Mask and via in series across a step in diameter

LECTURER: Your value K = 0.148 is wrong. State the premises and set out the attempt, and we will find the faulty line.

STUDENT: A photoresist mask 2000 nm thick has a round opening of diameter d₁ = 2000 nm. Below it lies a silicon via 20000 nm deep, of diameter d₂ = 3000 nm. Neutral particles collide with walls, not with each other. Every wall, including the mask's underside, re-emits them diffusely without loss. K is the probability that a particle entering the mask reaches the via bottom. K₁ and K₂ are the transmissions of mask and via alone, for diffuse entry from either end. For each I use the assumed model 1/Kᵢ − 1 = 3Lᵢ/(4dᵢ), with Lᵢ the section's length.

WRONG ATTEMPT
(1) 1/K₁ − 1 = 0.750 and 1/K₂ − 1 = 5.
(2) Resistances in series add: 1/K − 1 = (1/K₁ − 1) + (1/K₂ − 1).
(3) Hence K = 0.148.

LECTURER: Now run it backwards. What is the transmission K′ from the via bottom to the top of the mask?

STUDENT: The sum doesn't care about order, so K′ = K.

LECTURER: Put the same gas, at equal pressure and temperature, at both ends. Each end receives the same flux density Γ. Downward flow is ΓA₁K and upward flow is ΓA₂K′, where A₁ and A₂ are the cross-sections. Your rule makes the upward flow 2.25 times the downward flow. Equilibrium permits no net flow. That is the symptom.

STUDENT: But my via has a closed bottom. No gas comes up from there.

LECTURER: K counts first arrivals at the bottom plane. What happens after arrival can't change it, so the open-ended test applies.

STUDENT: Then which line fails?

LECTURER: Line (2). It assumes that every particle returning to the joint enters the mask opening. Treat the flux at the joint as diffuse and uniform over A₂. Then a fraction s = A₁/A₂ enters the opening, and 1 − s strikes the mask's underside.

STUDENT: Those particles still haven't reached the bottom. Why should they raise K?

LECTURER: They are sent down for another try. Let one particle per unit time enter the mask, and let J be the rate heading down into the via at the joint. A returning particle escapes through the mask with probability sK₁; otherwise it heads down again:

J = K₁ + J(1 − K₂)(1 − sK₁).

The bottom receives K = JK₂, so

K = K₁K₂ / (K₂ + sK₁ − sK₁K₂),

1/K − 1 = (1/K₁ − 1) + (A₁/A₂)(1/K₂ − 1).

The same count from below gives K′ = sK, so A₁K = A₂K′ and the net flow vanishes.

STUDENT: So the series rule I learned is false?

LECTURER: It holds for its premise. With A₁ = A₂, the resistances add. The joined pair then acts as one section, and repeating the step gives 1/K − 1 = Σ(1/Kᵢ − 1) for any number of sections.

STUDENT: And here?

LECTURER: A₁/A₂ = 0.444, so K = 0.252. Your 0.148 is too low by 41.2 %. At a fixed flux into the mask, the model's first-arrival rate at the via bottom is too low by the same percentage.

The two curves start together at d₂ = d₁ and separate as the via widens, with the simple sum always the lower. They show K from both rules against the via diameter d₂, with the mask kept 2000 nm thick, its opening 2000 nm wide and the via 20000 nm deep. The vertical line marks your via.

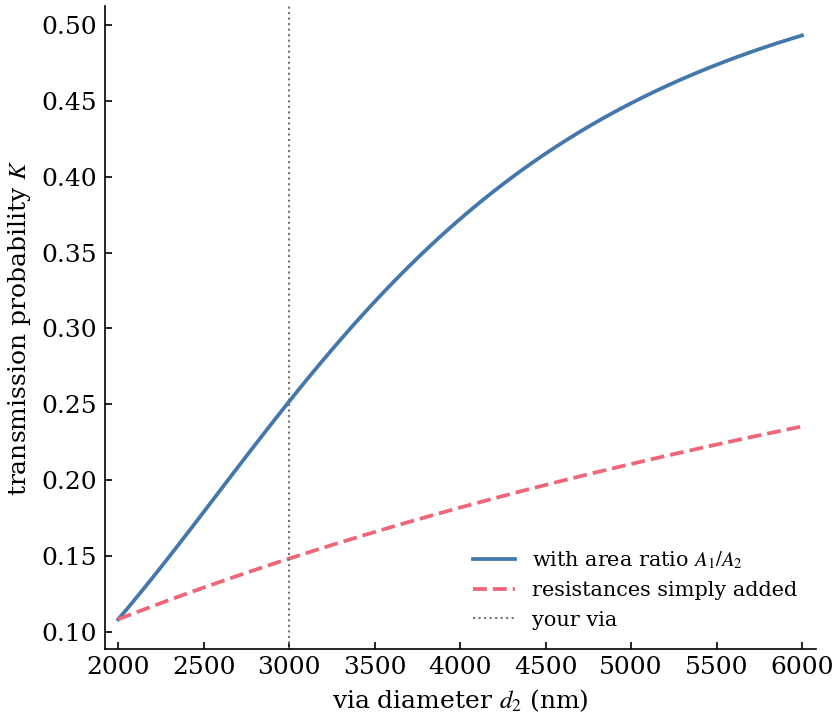

